\section*{Friction dependence of the crossover temperature}

\subsection*{Premises and conventions}

\textbf{(P1) Barrier.} A coordinate $q$ of mass $M$ moves in a smooth potential $V(q)$, measured from the bottom of a metastable well. The well is bounded by a barrier of height $V_b$ at $q_b$. With $u=q-q_b$,
\begin{equation}\label{eq:pot}
V=V_b+M\left(-\tfrac12\omega_b^2u^2+\tfrac13c_3u^3+\tfrac14c_4u^4\right)+O(u^5),\qquad \omega_b>0 .
\end{equation}
All frequencies are angular frequencies.

\textbf{(P2) Friction.} The coordinate is coupled linearly to harmonic oscillators of masses $m_j$ and frequencies $\omega_j>0$:
\begin{equation}\label{eq:ham}
H=\frac{p^2}{2M}+V(q)+\sum_j\left[\frac{p_j^2}{2m_j}+\frac{m_j\omega_j^2}{2}\,(x_j-b_jq)^2\right].
\end{equation}
The coupling is written as a complete square, so the minimum of the potential energy over the $x_j$ is $V(q)$ for any coupling strength. The friction kernel $\Gamma(t)$ and its Laplace transform $\hat\gamma(z)$, $z>0$, are
\begin{equation}\label{eq:kernel}
\Gamma(t)=\sum_j g_j\cos\omega_jt,\qquad
\hat\gamma(z)=\int_0^\infty e^{-zt}\,\Gamma(t)\,dt=\sum_j\frac{g_j\,z}{z^2+\omega_j^2},
\end{equation}
with the non-negative weights $g_j=m_j\omega_j^2b_j^2/M$. For a continuous bath, $\sum_jg_j$ is replaced by $\int_0^\infty g(\omega)\,d\omega$, where $g\ge0$ and the integral for $\hat\gamma$ converges. Friction is called Ohmic when $\hat\gamma(z)$ is a constant $\gamma$.

\textbf{(P3) Thermal paths.} The temperature is $T>0$, and $\beta=1/k_BT$. The parameters of $H$ do not depend on $T$. In the imaginary-time path integral a path of period $\hbar\beta$ and Euclidean action $S$ has the weight $e^{-S/\hbar}$, and the semiclassical description of escape is built on the stationary paths of $S$. Paths are expanded as
\begin{equation}\label{eq:fourier}
q(\tau)=\sum_{n=-\infty}^{\infty}q_ne^{i\nu_n\tau},\qquad \nu_n=\frac{2\pi n\,k_BT}{\hbar},\qquad q_{-n}=q_n^{*}.
\end{equation}
The \emph{crossover temperature} $T_0$ is defined as the highest temperature at which the second variation of the action about the constant path $q(\tau)=q_b$ has a zero eigenvalue.

\subsection*{Statement}

\textbf{(a)} The constant path at the barrier top is stationary, and its weight is the Arrhenius factor $e^{-V_b/k_BT}$. For $T>T_0$ it has one unstable direction, the uniform displacement. Below $T_0$ it is also unstable against oscillations of frequency $\nu_1$. The crossover temperature is
\begin{equation}\label{eq:T0}
k_BT_0=\frac{\hbar\mu}{2\pi},
\end{equation}
where $\mu$ is the unique positive root of
\begin{equation}\label{eq:mu}
\mu^2+\mu\,\hat\gamma(\mu)=\omega_b^2 .
\end{equation}

\textbf{(b)} The root $\mu$ is the real-time growth rate of a small displacement from the barrier top. It obeys $0<\mu\le\omega_b$. At fixed $\omega_b$, an increase of $\hat\gamma(z)$ at all $z$ lowers $T_0$.

\textbf{(c)} For Ohmic friction,
\begin{equation}\label{eq:ohmic}
\mu=\sqrt{\omega_b^2+\frac{\gamma^2}{4}}-\frac{\gamma}{2},
\end{equation}
and for every $\gamma>0$
\begin{equation}\label{eq:bounds}
\frac{T_\infty}{1+\omega_b^2/\gamma^2}<T_0<T_\infty,\qquad
T_\infty=\frac{\hbar\omega_b^2}{2\pi k_B\gamma}.
\end{equation}
Hence $T_0/T_\infty\to1$ at strong damping, $\gamma/\omega_b\to\infty$.

\textbf{(d)} Define
\begin{equation}\label{eq:B}
B=\frac{4c_3^2}{\omega_b^2}-\frac{2c_3^2}{4\mu^2+2\mu\hat\gamma(2\mu)-\omega_b^2}+3c_4 .
\end{equation}
If $B>0$, an oscillating stationary path grows continuously out of the constant path as $T$ falls through $T_0$, and it has the smaller action of the two. For Ohmic friction, $c_4>0$ is sufficient for $B>0$.

\subsection*{Proof}

\textbf{Step 1. The kernel describes friction.} Put $y_j=x_j-b_jq$. The classical equations of motion that follow from \eqref{eq:ham} are
\begin{equation}\label{eq:eom}
M\ddot q+V'(q)=\sum_jm_j\omega_j^2b_j\,y_j,\qquad
\ddot y_j+\omega_j^2y_j=-b_j\ddot q .
\end{equation}
Differentiating twice shows that the second equation is solved by
\begin{equation}
y_j(t)=y_j^{0}(t)-b_j\int_0^t\cos\omega_j(t-t')\,\dot q(t')\,dt',
\end{equation}
where $y_j^0$ is a free oscillation. Insertion into the first gives
\begin{equation}\label{eq:langevin}
M\ddot q+M\int_0^t\Gamma(t-t')\,\dot q(t')\,dt'+V'(q)=\xi(t),
\end{equation}
with the force $\xi=\sum_jm_j\omega_j^2b_jy_j^0$ fixed by the initial conditions. Thus $\Gamma$ is the memory kernel of the classical friction force. The constant density $g(\omega)=2\gamma/\pi$ gives
\begin{equation}
\hat\gamma(z)=\frac{2\gamma}{\pi}\int_0^\infty\frac{z\,d\omega}{z^2+\omega^2}=\gamma ,
\end{equation}
so Ohmic friction is contained in (P2). Its friction term in \eqref{eq:langevin} is $M\gamma\dot q$.

\textbf{Step 2. Elimination of the bath.} The Euclidean action is the integral over one period of the kinetic plus the potential energy. Expand $x_j(\tau)$ as in \eqref{eq:fourier}, with coefficients $x_{jn}$. By the orthogonality of the exponentials, oscillator $j$ contributes
\begin{equation}
S_j=\frac{\hbar\beta\,m_j}{2}\sum_n\left[\nu_n^2|x_{jn}|^2+\omega_j^2|x_{jn}-b_jq_n|^2\right].
\end{equation}
Completing the square turns the bracket into
\begin{equation}
(\nu_n^2+\omega_j^2)\left|x_{jn}-\frac{\omega_j^2b_jq_n}{\nu_n^2+\omega_j^2}\right|^2
+\frac{\omega_j^2b_j^2\,\nu_n^2}{\nu_n^2+\omega_j^2}\,|q_n|^2 .
\end{equation}
After a shift of the integration variable, the Gaussian integral over $x_{jn}$ removes the first term and leaves a factor independent of $q$. The second term, multiplied by $m_j$ and summed over $j$, equals $M|\nu_n|\hat\gamma(|\nu_n|)\,|q_n|^2$ by \eqref{eq:kernel}; it vanishes for $n=0$. Adding the kinetic and potential terms of $q$ gives the effective action
\begin{equation}\label{eq:action}
S[q]=\frac{\hbar\beta M}{2}\sum_nF(|\nu_n|)\,|q_n|^2+\int_0^{\hbar\beta}V(q(\tau))\,d\tau ,
\end{equation}
where
\begin{equation}\label{eq:F}
F(z)=z^2+z\hat\gamma(z)=z^2+\sum_j\frac{g_j\,z^2}{z^2+\omega_j^2},\qquad F(0)=0 .
\end{equation}

\textbf{Step 3. Second variation.} Write $q=q_b+u(\tau)$, with Fourier coefficients $u_n$. Since $F(0)=0$, the constant $q_b$ drops out of the sum in \eqref{eq:action}. Since $V'(q_b)=0$, the potential gives no term linear in $u$. The constant path is therefore stationary, with action $\hbar\beta V_b$ and weight $e^{-V_b/k_BT}$. With \eqref{eq:pot}, and with $\langle\cdot\rangle$ denoting the average over one period,
\begin{equation}\label{eq:f}
S=\hbar\beta\,(V_b+Mf),\qquad
f=\frac12\sum_n\lambda_n|u_n|^2+\frac{c_3}{3}\langle u^3\rangle+\frac{c_4}{4}\langle u^4\rangle+O(u^5).
\end{equation}
The quadratic part is diagonal, and its eigenvalues are
\begin{equation}\label{eq:lambda}
\lambda_n=F(|\nu_n|)-\omega_b^2=\nu_n^2+|\nu_n|\,\hat\gamma(|\nu_n|)-\omega_b^2 .
\end{equation}
The eigenvalue $\lambda_0=-\omega_b^2$ is negative at every temperature and belongs to the uniform displacement. Each pair $\lambda_n=\lambda_{-n}$ with $n\ge1$ belongs to two real directions, $\cos\nu_n\tau$ and $\sin\nu_n\tau$.

\textbf{Step 4. The root and the signs of the eigenvalues.} For $z>0$, differentiation of \eqref{eq:F} gives
\begin{equation}
F'(z)=2z+\sum_j\frac{2g_j\,\omega_j^2\,z}{(z^2+\omega_j^2)^2}>0 .
\end{equation}
The function $F$ is continuous down to $z=0$; for a continuous bath this follows from dominated convergence. It rises strictly from $F(0)=0$, and $F(\omega_b)\ge\omega_b^2$. By the intermediate value theorem and monotonicity, $F(\mu)=\omega_b^2$ has one positive root, and $\mu\le\omega_b$. This is \eqref{eq:mu}.

Now $\lambda_n=F(|\nu_n|)-F(\mu)$ has the sign of
\begin{equation}
|\nu_n|-\mu=\frac{2\pi k_B}{\hbar}\left(|n|\,T-\frac{\hbar\mu}{2\pi k_B}\right).
\end{equation}
For $T>\hbar\mu/2\pi k_B$ all $\lambda_n$ with $n\ne0$ are positive. On cooling, the pair $\lambda_{\pm n}$ changes sign at $T=\hbar\mu/(2\pi k_B|n|)$, so the first pair to do so is $n=\pm1$. This proves \eqref{eq:T0} and statement (a).

\textbf{Step 5. Meaning of the root and effect of friction.} Linearise \eqref{eq:eom} about the barrier top, $V'=-M\omega_b^2u$, and seek a solution with $u$ and all $y_j$ proportional to $e^{zt}$, $z>0$. The oscillator equation gives $y_j=-b_jz^2u/(z^2+\omega_j^2)$. The equation for $q$ then becomes
\begin{equation}
M(z^2-\omega_b^2)\,u=-Mz\,\hat\gamma(z)\,u ,
\end{equation}
which is $F(z)=\omega_b^2$. The growth rate is therefore $z=\mu$.

Next take two baths with $\hat\gamma_2(z)>\hat\gamma_1(z)$ for all $z>0$ and the same $\omega_b$. Then $F_2(\mu_1)>F_1(\mu_1)=\omega_b^2=F_2(\mu_2)$. Since $F_2$ increases, $\mu_2<\mu_1$. Without friction, $\mu=\omega_b$, and $T_0$ takes its largest value, $\hbar\omega_b/2\pi k_B$. This proves (b).

\textbf{Step 6. Ohmic friction.} With $\hat\gamma=\gamma$, equation \eqref{eq:mu} is the quadratic $\mu^2+\gamma\mu-\omega_b^2=0$. The product of its roots is $-\omega_b^2$, so one root is positive, namely \eqref{eq:ohmic}. The quadratic can be written as
\begin{equation}
\mu=\frac{\omega_b^2}{\gamma+\mu}.
\end{equation}
Since $\mu>0$, this gives $\mu<\omega_b^2/\gamma$. Inserting that bound in the denominator gives $\mu>\omega_b^2/(\gamma+\omega_b^2/\gamma)$. Multiplication by $\hbar/2\pi k_B$ yields \eqref{eq:bounds} and proves (c). In particular,
\begin{equation}\label{eq:error}
0<1-\frac{T_0}{T_\infty}<\frac{\omega_b^2}{\gamma^2}.
\end{equation}
In terms of the friction coefficient $\eta=M\gamma$, the strong-damping value is $k_BT_\infty=\hbar|V''(q_b)|/2\pi\eta$. At fixed $\eta$ and fixed potential it does not depend on the mass.

The crossover temperature $T_0$, in units of its frictionless value $\hbar\omega_b/2\pi k_B$, is plotted against $\gamma/\omega_b$ for Ohmic friction, together with the two bounds of \eqref{eq:bounds}; in these units no other parameter remains. At weak damping $T_0$ stays close to the frictionless value, and $T_\infty$ lies far above it. Once $\gamma$ exceeds a few times $\omega_b$, the two bounds close in on $T_0$, which then falls as $1/\gamma$.

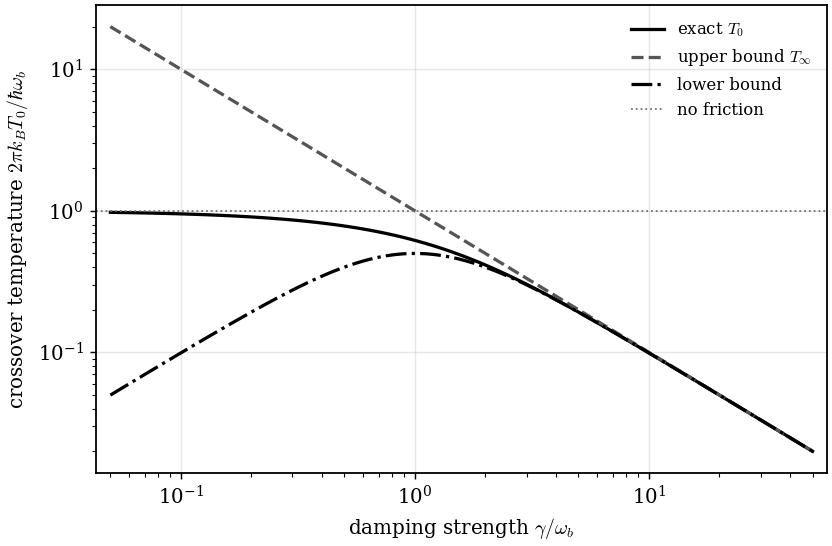

\textbf{Step 7. The path that branches off.} Near $T_0$ the eigenvalues other than $\lambda_{\pm1}$ stay away from zero. Stationarity therefore fixes the other Fourier components in terms of the small amplitude $a$ of the first harmonic. The action is invariant under shifts of $\tau$, so the first harmonic may be taken as $a\cos\theta$ with $\theta=\nu_1\tau$. The anharmonic force contains $c_3a^2\cos^2\theta=\tfrac12c_3a^2(1+\cos2\theta)$, which drives a constant and a second harmonic of order $a^2$:
\begin{equation}
u=a\cos\theta+X_0+X_2\cos2\theta+O(a^3).
\end{equation}
The remaining components enter $f$ at order $a^6$ or higher. Through order $a^4$ the averages are $\langle u^3\rangle=\tfrac32a^2X_0+\tfrac34a^2X_2$ and $\langle u^4\rangle=\tfrac38a^4$, so that \eqref{eq:f} becomes
\begin{equation}
f=\frac{\lambda_1a^2}{4}-\frac{\omega_b^2X_0^2}{2}+\frac{\lambda_2X_2^2}{4}
+c_3a^2\left(\frac{X_0}{2}+\frac{X_2}{4}\right)+\frac{3c_4a^4}{32}.
\end{equation}
This is stationary in $X_0$ and $X_2$ at $X_0=c_3a^2/2\omega_b^2$ and $X_2=-c_3a^2/2\lambda_2$. Substitution gives
\begin{equation}
f=\frac{\lambda_1a^2}{4}+\frac{a^4}{32}\left(\frac{4c_3^2}{\omega_b^2}-\frac{2c_3^2}{\lambda_2}+3c_4\right).
\end{equation}
At $T_0$ one has $\nu_2=2\mu$, and the bracket equals $B$ of \eqref{eq:B}. For $B\neq0$, stationarity in $a$ gives $a=0$ or, to leading order in $\lambda_1$,
\begin{equation}\label{eq:branch}
a^2=-\frac{4\lambda_1}{B},\qquad
\frac{S}{\hbar}=\frac{1}{k_BT}\left(V_b-\frac{M\lambda_1^2}{2B}\right).
\end{equation}
By Step 4, $\lambda_1$ has the sign of $T-T_0$ and vanishes linearly at $T_0$. For $B>0$ the amplitude is thus real for $T<T_0$ and grows as $(T_0-T)^{1/2}$. The exponent $S/\hbar$ lies below the Arrhenius exponent by an amount proportional to $(T_0-T)^2$.

For Ohmic friction, $\gamma\mu=\omega_b^2-\mu^2$ gives $\lambda_2=\omega_b^2+2\mu^2$ at $T_0$. Then $4/\omega_b^2>2/\lambda_2$, so $B\ge3c_4$. This completes the proof of (d).

\subsection*{Illustration: an overdamped Nb/Cu/Nb weak link}

Model the superconductor--normal--superconductor link as a Josephson element with supercurrent $I_c\sin\varphi$, in parallel with a resistance $R$ and a capacitance $C$. The sinusoidal current--phase relation is an assumption of the model. So are the independence of $I_c$, $R$ and $C$ of frequency and temperature, and the representation of the resistance by an Ohmic bath of type (P2).

The link carries a bias current $sI_c$ with $0<s<1$. With $e$ the elementary charge, the Josephson relation gives the voltage $\hbar\dot\varphi/2e$. Current conservation, with the noise current left out, reads
\begin{equation}
\frac{\hbar C}{2e}\,\ddot\varphi+\frac{\hbar}{2eR}\,\dot\varphi+I_c\sin\varphi=sI_c .
\end{equation}
Multiplied by $\hbar/2e$, this is the Ohmic form of \eqref{eq:langevin} for $q=\varphi$, with
\begin{equation}
M=\left(\frac{\hbar}{2e}\right)^2C,\qquad \gamma=\frac{1}{RC},\qquad
V=-E_J(\cos\varphi+s\varphi)+\text{const},
\end{equation}
where $E_J=\hbar I_c/2e$. The well lies at $\varphi=\arcsin s$ and the barrier top at $\pi-\arcsin s$. At the top, $V''=-E_J\sqrt{1-s^2}$, $V'''=-E_Js$ and $V''''=E_J\sqrt{1-s^2}$. Comparison with \eqref{eq:pot} gives
\begin{equation}
\omega_b^2=\frac{2eI_c}{\hbar C}\sqrt{1-s^2},\qquad
c_3=-\frac{s\,\omega_b^2}{2\sqrt{1-s^2}},\qquad c_4=\frac{\omega_b^2}{6},
\end{equation}
and the difference of $V$ between top and well is $V_b=2E_J\bigl(\sqrt{1-s^2}-s\arccos s\bigr)$. Because $c_4>0$, statement (d) applies at every bias in this range. The capacitance cancels from the strong-damping value:
\begin{equation}\label{eq:junction}
k_BT_\infty=\frac{eI_cR}{\pi}\sqrt{1-s^2}.
\end{equation}

Take the assumed parameters $I_c=0.1$~mA, $R=1~\Omega$ and $C=0.1$~pF, and a bias $s=0.99$. The following values belong to this model circuit and are not material properties of niobium or copper.

The barrier frequency is $\omega_b=0.655~\mathrm{ps}^{-1}$ and the damping rate is $\gamma=10~\mathrm{ps}^{-1}$. Their ratio is $\gamma/\omega_b=15.3$, so the motion is overdamped. Equation \eqref{eq:ohmic} gives $\mu=0.0427~\mathrm{ps}^{-1}$, and \eqref{eq:T0} gives
\begin{equation}
T_0=51.9~\mathrm{mK}.
\end{equation}
The strong-damping formula \eqref{eq:junction} gives $T_\infty=52.1$~mK. The relative difference $1-T_0/T_\infty$ is 0.425\,\%, within the bound of 0.429\,\% set by \eqref{eq:error}.

The barrier height is $V_b/k_B=4.50$~K, so the Arrhenius exponent at the crossover is $V_b/k_BT_0=86.7$. Equation \eqref{eq:B} gives $B=25.3\,\omega_b^2$, which is positive: just below $T_0$ the oscillating path \eqref{eq:branch} has a larger weight than the constant path. The same barrier and capacitance without friction would have the crossover temperature $\hbar\omega_b/2\pi k_B=796$~mK. The resistance lowers it by a factor of 15.3.